Morris–Shore decomposition of two degenerate manifolds

Conventions. A lower set of n_g degenerate states |g_i⟩ and an upper set of n_e degenerate states |e_k⟩, with n_g ≥ n_e, are coupled by light. The column vectors a and b hold their amplitudes. In the rotating frame and the rotating-wave approximation,

i da/dt = ½ f(t) V† b,
i db/dt = ½ f(t) V a + Δ b.

V is a constant n_e × n_g matrix of Rabi frequencies and f(t) is a real, dimensionless envelope shared by all couplings. Δ is the transition angular frequency minus the light angular frequency, common to all upper states. The evolution is coherent: decay is left out of the model. A dagger denotes the conjugate transpose, and r is the rank of V.

Problem 1. One upper state, two lower states

Let V = (V₁, V₂), with complex entries that are not both zero. Find a lower state that the light leaves alone, and the equations for the rest.

Solution. Put S = √(|V₁|² + |V₂|²) and define the column vectors

w = (V₁*, V₂*)ᵀ/S,  d = (V₂, −V₁)ᵀ/S.

Both have unit norm, and w†d = (V₁V₂ − V₂V₁)/S² = 0, so they form an orthonormal basis of the lower set. Multiplication by V gives

V w = (|V₁|² + |V₂|²)/S = S,  V d = (V₁V₂ − V₂V₁)/S = 0.

Let a_w = w†a and a_d = d†a. Since w and d are constant in time, projecting the equation for a gives

i da_d/dt = ½ f (V d)† b = 0,
i da_w/dt = ½ f S b,
i db/dt = ½ f S a_w + Δ b.

The dark state d keeps its amplitude. The bright state w and the upper state form a two-state system with coupling S.

Problem 2. The general decomposition

Show that for any V the equations of motion split into independent two-state systems and single uncoupled states.

Solution. The matrix V†V is Hermitian, and x†V†V x = |V x|² ≥ 0. It therefore has an orthonormal set of eigenvectors w_j with eigenvalues s_j² ≥ 0. The numbers s_j ≥ 0 are the singular values of V, supplemented by zeros when n_g > n_e. Exactly r of them are positive, because V†V and V have the same null space and hence the same rank.

For s_j > 0 define u_j = V w_j/s_j. These upper vectors are orthonormal:

u_i†u_j = w_i†V†V w_j/(s_i s_j) = δ_ij.

They also satisfy V†u_j = V†V w_j/s_j = s_j w_j. For s_j = 0, |V w_j|² = 0 gives V w_j = 0.

Now complete the u_j to an orthonormal basis of the upper set. An added vector x is orthogonal to every V w_k, so w_k†V†x = (V w_k)†x = 0 for all k, and V†x = 0.

With α_j = w_j†a and β_j = u_j†b, each positive singular value gives a closed pair of equations:

i dα_j/dt = ½ f s_j β_j,
i dβ_j/dt = ½ f s_j α_j + Δ β_j.

The step uses three premises. The constancy of V makes the new basis constant, so no extra term arises from its time derivative. The common f multiplies every s_j alike. The common Δ multiplies the identity on the upper set, which a change of basis leaves unchanged. Both f and Δ may depend on time.

Problem 3. Counting the dark states

How many states remain uncoupled? Apply the count to three lower and two upper states with, for a Rabi frequency κ > 0,

(i) V = κ [[1, 1, 0], [0, 1, 1]],
(ii) V = κ [[1, 1, 1], [1, 1, 1]].

Solution. The r pairs use r states of each set. There remain n_g − r dark states in the lower set and n_e − r uncoupled states in the upper set. Since r ≤ n_e,

n_g − r ≥ n_g − n_e,

with equality when r = n_e.

The matrices V V† and V†V have the same positive eigenvalues, so the smaller one suffices.

(i) V V† = κ² [[2, 1], [1, 2]] has eigenvalues 3κ² and κ². The couplings are √3 κ and κ, and r = 2. The one dark state is (1, −1, 1)ᵀ/√3.

(ii) V V† = 3κ² [[1, 1], [1, 1]] has eigenvalues 6κ² and 0. The one coupling is √6 κ, and r = 1. Two dark states span the lower vectors whose components sum to zero, and the upper state (1, −1)ᵀ/√2 is uncoupled as well.

The two cases have the same n_g and n_e but different numbers of dark states. The rank fixes the number.

Problem 4. Evolution under a square pulse

Let f = 1 from time 0 to t, with constant Δ. The system starts in the lower set with amplitude vector a(0). Find the total upper population at time t.

Solution. In the basis (w_j, u_j) each pair has the Hamiltonian, divided by ħ,

h_j = [[0, s_j/2], [s_j/2, Δ]] = Δ/2 + K_j,  K_j = ½ [[−Δ, s_j], [s_j, Δ]].

With W_j = √(s_j² + Δ²), K_j² equals W_j²/4 times the identity. The exponential series then sums to

exp(−iK_j t) = cos(W_j t/2) − (2i/W_j) K_j sin(W_j t/2).

A pair that starts in w_j with unit amplitude therefore has at time t

lower amplitude: c_j = e^(−iΔt/2) [cos(W_j t/2) + i(Δ/W_j) sin(W_j t/2)],
upper amplitude: −i e^(−iΔt/2) (s_j/W_j) sin(W_j t/2).

Because the u_j are orthonormal, the populations of the pairs add:

P_e = Σ_j |w_j†a(0)|² (s_j²/W_j²) sin²(W_j t/2),

where the sum runs over the r positive singular values.

Problem 5. Coupling matrix of an F = 1 → F′ = 1 transition

Let ε₊, ε₀ and ε₋ be the normalized amplitudes of the light components that change m by +1, 0 and −1, with |ε₊|² + |ε₀|² + |ε₋|² = 1. Find the singular values and the dark state for electric-dipole coupling.

Solution. By the Wigner–Eckart theorem the matrix elements are

V(m′, m) = Ω₀ ε_q ⟨1 m; 1 q | 1 m′⟩,  q = m′ − m,

where Ω₀ > 0 contains the reduced matrix element and the field strength. With both sets ordered as m = +1, 0, −1, the Clebsch–Gordan coefficients give

V = (Ω₀/√2) [[ε₀, −ε₊, 0], [ε₋, 0, −ε₊], [0, ε₋, −ε₀]].

Set d = (ε₊, ε₀, ε₋)ᵀ. The inner products of the columns of V, with the normalization of ε, give

V†V = (Ω₀²/2)(1 − d d†).

For example, the first diagonal entry is (Ω₀²/2)(|ε₀|² + |ε₋|²) = (Ω₀²/2)(1 − |ε₊|²), and the entry in row 1, column 2 is −(Ω₀²/2) ε₊ε₀*.

The bracket projects onto the plane orthogonal to d. The singular values are thus Ω₀/√2, Ω₀/√2 and 0 for every polarization, and r = 2. The one dark state is d, whose components are the polarization amplitudes themselves. In the upper set, u = (ε₋*, −ε₀*, ε₊*)ᵀ satisfies u†V = 0 and is uncoupled.

Here n_g − n_e = 0, yet there is one dark state, because the rank is one less than the dimension.

Problem 6. The Λ dark state of sodium

A sodium atom is modelled by the degenerate Zeeman states of one F = 1 ground level and one F′ = 1 excited level; all other levels are left out. The light has ε₀ = 0, |ε₊|² = p = 0.3 and |ε₋|² = 1 − p, and ε₋ has the phase 0.7 rad relative to a positive ε₊. The assumed coupling is Ω₀ = 0.5 ns⁻¹. A square pulse with Δ = 0.2 ns⁻¹ lasts 5 ns, and the atom starts in m = +1. Find the dark state and the final populations.

Solution. With ε₀ = 0 the matrix of Problem 5 separates into two linkages. Ground states m = ±1 couple to excited m′ = 0, which is the Λ system. Ground state m = 0 couples to excited m′ = ±1. The Λ system has the dark and bright states

|d⟩ = ε₊|+1⟩ + ε₋|−1⟩,
|w⟩ = ε₋*|+1⟩ − ε₊*|−1⟩,

and V takes |w⟩ to s|m′ = 0⟩ with s = Ω₀/√2 = 0.354 ns⁻¹. The ground state m = 0 belongs to the second pair, which has the same coupling s and is empty for this initial state.

The initial state is |+1⟩ = ε₊*|d⟩ + ε₋|w⟩. The dark part, with population p, stays fixed. The bright part acquires the factor c of Problem 4, with W = √(s² + Δ²) = 0.406 ns⁻¹. The ground amplitudes at the end of the pulse are

m = +1: p + (1 − p)c,
m = −1: ε₊*ε₋(1 − c).

The populations follow:

P(+1) = |p + (1 − p)c|² = 0.591,
P(−1) = p(1 − p)|1 − c|² = 0.0266,
P(m′ = 0) = (1 − p)(s²/W²) sin²(Wt/2) = 0.383.

They sum to one. Since the dark population p cannot be excited, the upper population stays at or below 1 − p = 0.700 for every pulse duration and detuning in this model. An atom prepared in |d⟩ with the same ratio ε₋/ε₊, including its phase, is not excited at all.

The upper population rises to the bound 1 − p only on resonance; detuning lowers the maxima and makes the oscillation faster. The curves show P(m′ = 0) against the pulse duration t for three values of Δ, with p = 0.3 and Ω₀ = 0.5 ns⁻¹ held fixed and the atom starting in m = +1. The horizontal line marks 1 − p.

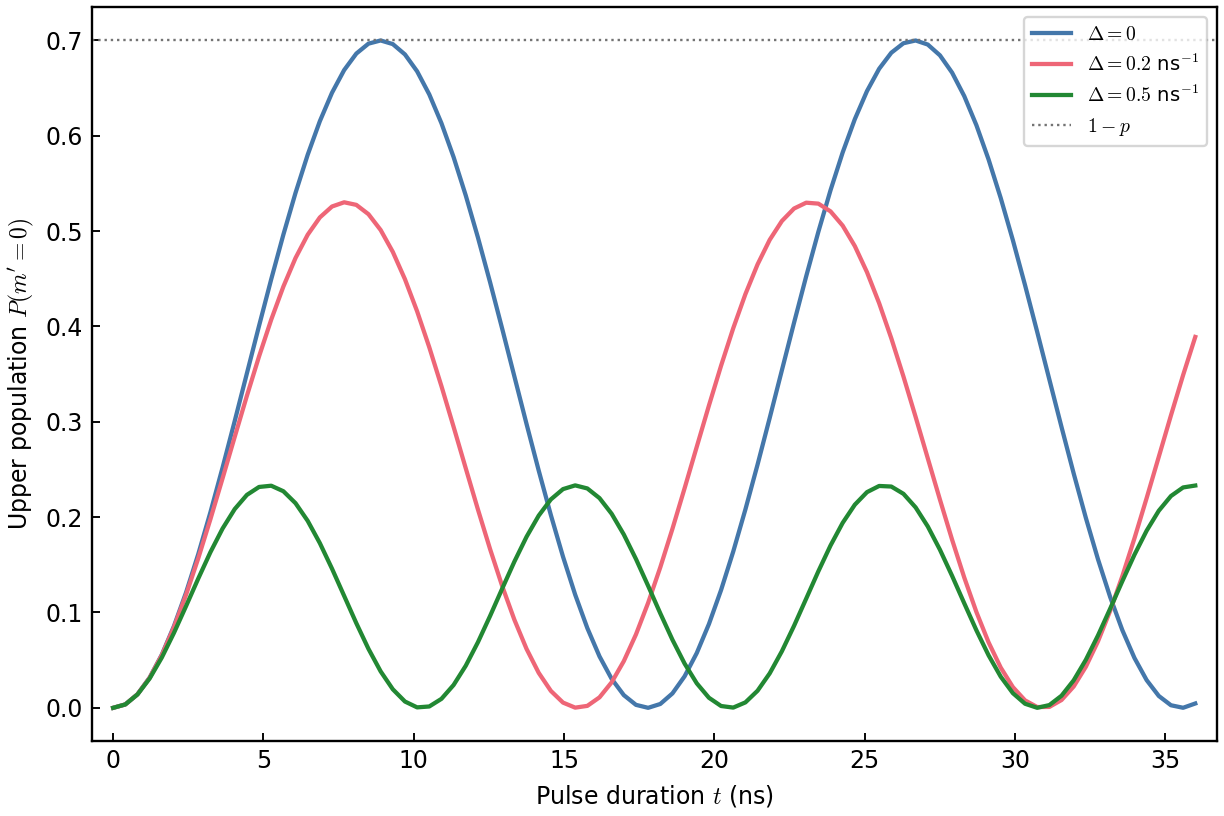

